# Gel threshold when each absorption event activates a burst of sites

A negative-tone metal-oxide resist film is modelled as a large number of clusters joined by bonds between active sites. The premises and conventions are as follows.

- The number of absorption events in a cluster is Poisson distributed with mean $\lambda$, independently for each cluster.
- Each event activates $n$ sites, all in the cluster where it occurs. The values of $n$ are independent draws from one distribution with finite $\langle n^2\rangle$ and $\langle n\rangle>0$.
- Site depletion is left out: earlier events do not change the distribution of $n$.
- A fraction $c$ of the active sites, with $0<c<1$, is bonded. These sites are chosen at random and paired at random across the film. One bond uses two sites.
- $M$ is the number of active sites in a cluster, bonded or not, and $m=\langle M\rangle$ is its mean over all clusters, including those with $M=0$.
- Gelation means that one connected network holds a nonzero fraction of all clusters as their number tends to infinity.

*Independent activation* is the reference case: the same mean $m$, but with each active site placed in a cluster chosen at random. Then $M$ is Poisson distributed.

## Problem 1: Active sites per cluster

Find the mean $m$ and the factorial moment $\langle M(M-1)\rangle$ in terms of $\lambda$ and the moments of $n$.

### Solution

Let $g(z)=\langle z^n\rangle$ be the generating function of one burst. With $k$ events in a cluster, the sum of $k$ independent bursts has the generating function $g(z)^k$. Averaging over the Poisson distribution of $k$ gives

$$
G(z)=\langle z^M\rangle=\sum_{k=0}^{\infty}e^{-\lambda}\frac{\lambda^k}{k!}\,g(z)^k=e^{\lambda[g(z)-1]} .
$$

Derivatives at $z=1$ give factorial moments. Since $g(1)=1$, $g'(1)=\langle n\rangle$ and $g''(1)=\langle n(n-1)\rangle$,

$$
m=G'(1)=\lambda\langle n\rangle,\qquad
\langle M(M-1)\rangle=G''(1)=m^2+\lambda\langle n(n-1)\rangle .
$$

Independent activation corresponds to $g(z)=z$ and $\lambda=m$, for which $\langle M(M-1)\rangle=m^2$. At equal $m$, bursts add the term $\lambda\langle n(n-1)\rangle$.

## Problem 2: What a bond finds at its far end

Follow a bond from one cluster to the next. How many other active sites does the cluster at the far end have on average?

### Solution

The partner site is a random active site. A cluster with $M$ active sites is therefore reached with a probability proportional to $M$, and it offers $M-1$ further active sites. Their mean number is

$$
\frac{\langle M(M-1)\rangle}{\langle M\rangle}=m+b,\qquad b=\frac{\langle n(n-1)\rangle}{\langle n\rangle}.
$$

The generating function of these further sites shows where the two terms come from:

$$
\frac{G'(z)}{m}=\frac{g'(z)}{\langle n\rangle}\,G(z).
$$

A product of generating functions describes a sum of independent numbers. The factor $G(z)$ belongs to sites activated by other events, with mean $m$. The factor $g'(z)/\langle n\rangle$ belongs to siblings, the sites activated by the same event as the partner site, with mean $b$.

## Problem 3: The condition for a gel

Show that the film gels if and only if $c(m+b)>1$.

### Solution

Let $D$ be the number of bonded sites in a cluster. Each active site is bonded with probability $c$, so $\langle D\rangle=cm$ and $\langle D(D-1)\rangle=c^2\langle M(M-1)\rangle$. The Molloy–Reed criterion applies to a large random network with given numbers of bonds per cluster, a finite second moment and a nonzero fraction of clusters with one bond. All three conditions follow from the premises. The criterion states that a gel exists if and only if

$$
\frac{\langle D(D-1)\rangle}{\langle D\rangle}=c\,\frac{\langle M(M-1)\rangle}{\langle M\rangle}=c(m+b)>1 .
$$

The left side is the mean number of onward bonds per bond followed.

The same condition appears in the equation for the gel fraction. Let $u$ be the probability that an active site does not lead to the gel. Either the site is unbonded, or it is bonded and none of the further sites on its partner's cluster leads to the gel:

$$
u=1-c+c\,\frac{G'(u)}{m}.
$$

The value $u=1$ is a root. The right side is strictly convex in $u$ and has slope $c(m+b)$ at $u=1$. If this slope is at most 1, the curve stays above the line $u$ for $0\le u<1$, so there is no smaller root. If the slope exceeds 1, the curve lies below the line just left of $u=1$ but not at $u=0$, so a root below 1 exists. That root gives the fraction of clusters in the gel, $P=1-G(u)$.

## Problem 4: The threshold and its shift

At fixed $c$ and a fixed distribution of $n$, find the threshold mean $m_c$. Compare it with independent activation.

### Solution

Setting $c(m+b)=1$ gives

$$
\boxed{\,m_c=\frac1c-\frac{\langle n(n-1)\rangle}{\langle n\rangle}\,}\qquad\text{if } b<\frac1c .
$$

For independent activation $b=0$, and the threshold is $1/c$. Three consequences follow.

1. **Lower threshold.** A burst distribution with a nonzero probability of $n\ge2$ has $b>0$, so $m_c<1/c$. If $n$ takes the values 0 and 1 alone, then $b=0$ and there is no shift.
2. **Dose.** Let $\lambda$ be proportional to dose, with the distribution of $n$ fixed. The threshold dose is then lower than for independent activation with the same yield per event by the fraction
$$
1-\frac{m_c}{1/c}=cb .
$$
3. **Large bursts.** If $b\ge1/c$, then $c(m+b)>1$ for every $m>0$. The formula then gives no positive value, and the model gels at any nonzero dose.

## Problem 5: Geometrically distributed bursts

Let $P(n)=(1-q)q^n$ for $n=0,1,2,\dots$ with $0<q<1$, and let $\nu=\langle n\rangle$. Find $m_c$ and the threshold number of events per cluster. Does the result change if events with $n=0$ are not counted?

### Solution

The geometric series gives $g(z)=(1-q)/(1-qz)$ and $\nu=q/(1-q)$. Eliminating $q$,

$$
g(z)=\frac{1}{1+\nu(1-z)},\qquad g'(1)=\nu,\qquad g''(1)=2\nu^2 .
$$

Hence $b=2\nu$, and

$$
m_c=\frac1c-2\nu,\qquad \lambda_c=\frac{m_c}{\nu}=\frac{1}{c\nu}-2 .
$$

The threshold is positive for $\nu<1/(2c)$. Because $c<1$, every mean $\nu\le 1/2$ meets this condition.

Dropping the events with $n=0$ divides both $\langle n\rangle$ and $\langle n(n-1)\rangle$ by $P(n\ge1)=q$. Their ratio $b$ stays the same, and so does $m_c$. The mean burst size becomes $\nu_+=\nu/q=1+\nu$, so in this convention $b=2(\nu_+-1)$. The event count at threshold becomes $q\lambda_c$.

## Problem 6: A hafnium-oxo nanoparticle resist

In a model hafnium-oxo nanoparticle film, each nanoparticle is one cluster, and each active site can form one bond to another active site. The bursts are geometric, starting at $n=0$, with an assumed mean $\nu=0.3$. The assumed bonded fraction is $c=0.4$.

(a) Find the gel threshold and the dose reduction relative to independent activation.

(b) An exposure produces a mean of $m=2.2$ active sites per nanoparticle. Does the film gel, and what fraction of the nanoparticles belongs to the gel?

### Solution

**(a)** The sibling term is $b=2\nu=0.600$. The results of Problems 4 and 5 give:

| Quantity at threshold | Bursts | Independent activation |
|---|---|---|
| Mean active sites per nanoparticle | 1.90 | 2.50 |
| Mean absorption events per nanoparticle | 6.33 | 8.33 |

Both columns use the same yield $\nu$ per event. With $\lambda$ proportional to dose, the threshold dose is lower by $cb=2c\nu$, which is 24 %.

**(b)** The mean number of onward bonds is $c(m+2\nu)=1.12$ for bursts and $cm=0.880$ for independent activation. The first exceeds 1 and the second does not. The film therefore gels with bursts, but would not gel if the same number of active sites were spread independently.

For the gel fraction, let $s=1-u$ be the probability that an active site leads to the gel. With $\lambda=m/\nu$ and the geometric $g(z)$,

$$
G(1-s)=\exp\!\left(-\frac{ms}{1+\nu s}\right),\qquad
\frac{G'(1-s)}{m}=\frac{G(1-s)}{(1+\nu s)^2}.
$$

The equation for $u$ becomes

$$
s=c\left[1-\frac{1}{(1+\nu s)^2}\exp\!\left(-\frac{ms}{1+\nu s}\right)\right].
$$

Its positive root is $s=0.0701$. The fraction of nanoparticles in the gel is

$$
P=1-\exp\!\left(-\frac{ms}{1+\nu s}\right)=0.140.
$$

Bursts also leave more nanoparticles without any active site. Setting $z=0$ in $G(z)$ gives an inactive fraction $e^{-m/(1+\nu)}=0.184$, against $e^{-m}=0.111$ for independent activation. The gel nevertheless forms at a lower mean $m$, because a bond reaches a nanoparticle in proportion to its number of active sites, and the siblings there provide additional ways onward.

The gel fraction $P$ is plotted against the mean number $m$ of active sites per nanoparticle, with $c=0.4$ for both curves and $\nu=0.3$ for the bursts. It rises from zero at $m=1.90$ for bursts and at $m=2.50$ for independent activation, so the exposure with $m=2.2$ lies between the two thresholds. At larger $m$ the curves cross, and bursts then give the smaller gel fraction.

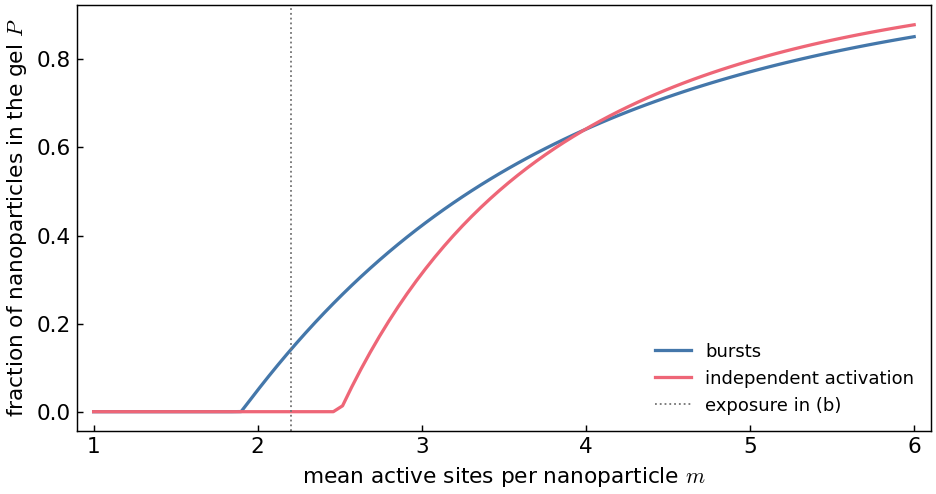

These numbers belong to the model with the assumed $\nu$ and $c$. For other values with $2c\nu<1$, the threshold follows from $m_c=1/c-2\nu$.